## Question: how do the F12 intermediates V and X respond when I change the auxiliary space?

I want to understand the CABS form of the F12 projector on a system small enough to follow every term. My model is a row of 12 gate-defined quantum dots in a semiconductor channel, with one site function per dot. All its parameters, including the number of dots, are assumed. Two electrons of opposite spin both occupy the lowest orbital $\varphi_1$ of the row. The orbital basis is $\{\varphi_1,\varphi_2\}$, and the auxiliary space is spanned by $\varphi_1,\dots,\varphi_6$. What happens to $V$ and $X$ of this pair if I make one of these changes, each starting from the same reference?

- **(a)** I drop the complementary auxiliary functions.
- **(b)** I promote $\varphi_3$ from the auxiliary set to the orbital basis.
- **(c)** I use the older ABS form, with $\varphi_2$ missing from the auxiliary space.
- **(d)** I use the ABS form, with $\varphi_1$ missing instead.

Can the signs and sizes be predicted before computing anything?

## Answer

Yes. Each change adds or removes a few pair functions in the projector, and you can read off which ones.

### The projector

Let $O$, $V$ and $P=O+V$ project onto the occupied, virtual and all orbitals. Let $C$ project onto the part of the joint orbital and auxiliary space that is orthogonal to $P$. Subscripts name the electron. Start from

$$Q_{12}=(1-O_1)(1-O_2)-V_1V_2 .$$

The term $O_1$ contains a hidden identity for electron 2. Replace it by $O_1(P_2+C_2)$, and treat $O_2$ likewise:

$$Q_{12}\to 1-O_1P_2-P_1O_2+O_1O_2-V_1V_2-O_1C_2-C_1O_2 .$$

Since $O_1P_2+P_1O_2-O_1O_2+V_1V_2=P_1P_2$,

$$Q_{12}=1-P_1P_2-O_1C_2-C_1O_2 .$$

The three subtracted products are mutually orthogonal projectors, so $Q_{12}$ is a projector too.

For real orbitals, write $F_{pq}=\langle 11|f_{12}|pq\rangle$ and $g_{pq}=\langle pq|g_{12}|11\rangle$. The first label in a pair belongs to electron 1. Then

$$V=\langle f g\rangle-\sum_{pq}F_{pq}g_{pq}-\sum_{mx}\left(F_{mx}g_{mx}+F_{xm}g_{xm}\right),$$

where $p,q$ run over orbitals, $m$ over occupied orbitals and $x$ over the functions in $C$. $X$ follows by replacing $g$ with $f$. The leading term is evaluated directly, without inserting a basis.

The ABS form instead uses the projector $A$ onto the auxiliary space alone:

$$Q^{\rm ABS}_{12}=1-O_1A_2-A_1O_2+O_1O_2-V_1V_2 .$$

With $R=P+C-A$, the two forms differ by

$$Q^{\rm ABS}_{12}-Q_{12}=O_1R_2+R_1O_2 .$$

$R$ projects onto whatever the auxiliary space lacks. Both terms on the right are positive semidefinite, so for a non-empty occupied space their sum vanishes if and only if $R=0$. The forms therefore agree as operators exactly when the auxiliary space contains the orbital space.

### The model

For uniform nearest-neighbour hopping and open ends, the orbitals at dot $j$ are

$$\varphi_p(j)=\sqrt{\tfrac{2}{M+1}}\,\sin\frac{\pi pj}{M+1},\qquad M=12.$$

I take $f=e^{-|j-k|/\lambda}$ with an assumed $\lambda=2$ dot spacings, and $g=U/(1+|j-k|)$ with an assumed $U=10$ meV. With this convention $f$ is positive; reversing its sign would reverse $V$ and leave $X$ alone.

### Reasoning first: the signs

Each $F_{pq}$ is an interaction, through $f$, between the products $\varphi_1\varphi_p$ and $\varphi_1\varphi_q$. Three facts settle the signs.

1. **Mirror symmetry.** $F_{1x}$ and $g_{1x}$ vanish for even $x$. So do $F_{23}$ and $g_{23}$.
2. **Positive self-interactions.** For $0<r<1$ the kernel $r^{|n|}$ has the positive Fourier series
$$\hat f(k)=\frac{1-r^2}{1-2r\cos k+r^2}.$$
Our $f$ is the case $r=e^{-1/\lambda}$. Because $1/(1+|n|)=\int_0^1 r^{|n|}dr$, $g$ has a positive Fourier series as well. Hence $F_{pp}$ and $g_{pp}$ are positive.
3. **The coupling to $\varphi_3$.** The potential of the density $\varphi_1^2$ falls from the centre outward, for $f$ and for $g$. The product $\varphi_1\varphi_3$ sums to zero and is negative in the middle, positive outside. So $F_{13}$ and $g_{13}$ are both negative, and their product is positive.

Now apply them.

**(a) Drop $C$.** The pairs $(1,x)$ and $(x,1)$ return to $Q_{12}$:
$$\Delta X=2\sum_xF_{1x}^2>0 .$$
In $V$ the $\varphi_3$ contribution is $2F_{13}g_{13}>0$. I leave the sign of the $\varphi_5$ contribution to the calculation.

**(b) Promote $\varphi_3$.** The pairs $(1,3)$ and $(3,1)$ were already projected out through $C$, so they give no change. The newly removed pairs are $(2,3)$, $(3,2)$ and $(3,3)$, of which the first two vanish by symmetry:
$$\Delta X=-F_{33}^2,\qquad \Delta V=-F_{33}g_{33}.$$
Both fall.

**(c) ABS form without $\varphi_2$.** Here $R=|\varphi_2\rangle\langle\varphi_2|$, so $\Delta X=2F_{12}^2=0$ and $\Delta V=2F_{12}g_{12}=0$. The operator has changed, but mirror symmetry hides this from our pair.

**(d) ABS form without $\varphi_1$.** Now $R=O$, and the error is $2O_1O_2$:
$$\Delta X=2F_{11}^2,\qquad \Delta V=2F_{11}g_{11}.$$
Both rise. On $\varphi_1\varphi_1$ the operator has eigenvalue 2 instead of 0, so it is no longer a projector.

### Reasoning first: the sizes

For an estimate of $\Delta X$, continue the cosines in $\varphi_1\varphi_q$ past the ends of the row, and let one of the two site sums run over all integers. With $\kappa=\pi/(M+1)$ this gives

$$F_{11}\approx\frac{\hat f(0)+\tfrac12\hat f(2\kappa)}{M+1},\quad
F_{13}\approx-\frac{\hat f(2\kappa)}{2(M+1)},\quad
F_{33}\approx\frac{\hat f(2\kappa)+\hat f(4\kappa)}{2(M+1)} .$$

In the same estimate $F_{15}$ vanishes, because $\varphi_1^2$ and $\varphi_1\varphi_5$ share no cosine.

### Then the calculation

With the full site sums, the reference values are $X=0.0411$ and $V=0.392$ meV. The changes are:

| Change | $\Delta X$, estimated | $\Delta X$, calculated | $\Delta X/X$ in % | $\Delta V$ in meV |
|---|---|---|---|---|
| (a) drop $C$ | 0.0137 | 0.0161 | 39.2 | 0.120 |
| (b) promote $\varphi_3$ | −0.0141 | −0.0130 | −31.7 | −0.104 |
| (c) ABS without $\varphi_2$ | 0 | 0 | 0 | 0 |
| (d) ABS without $\varphi_1$ | 0.315 | 0.298 | 725 | 2.96 |

All signs come out as predicted, and the $\varphi_5$ contribution does not overturn the rise of $V$ in (a). The non-zero estimates of $\Delta X$ lie within a quarter of the calculated values.

The estimate for (a) falls well below the calculated change when $f$ is long-ranged, while the estimate for (b) stays close to its calculated curve. The plot shows $\Delta X$ for these two changes against $\lambda$, with $M=12$ dots and the same orbital and auxiliary spaces as above; the much larger change (d) is left out. Both calculated changes keep their predicted signs throughout, and both shrink again at large $\lambda$.

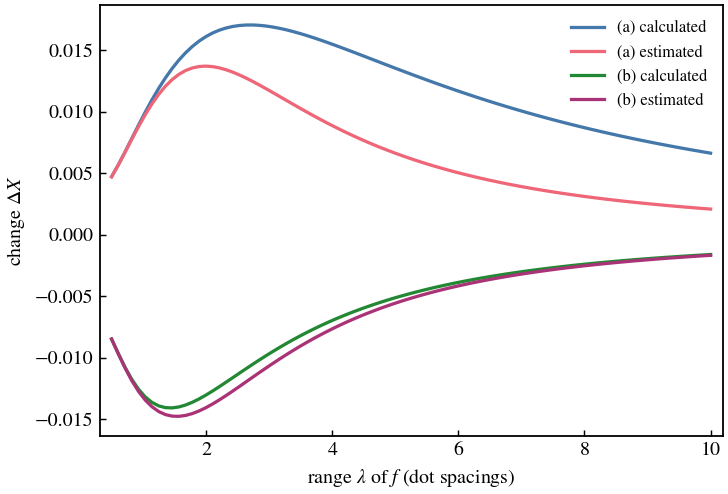

Change (d) is the largest, and it exceeds the reference $X$ itself. The CABS form is immune to (c) and (d): the joint space still contains $\varphi_1$ and $\varphi_2$ through the orbital basis, so $C$ stays the span of $\varphi_3,\dots,\varphi_6$, and $V$ and $X$ keep their reference values.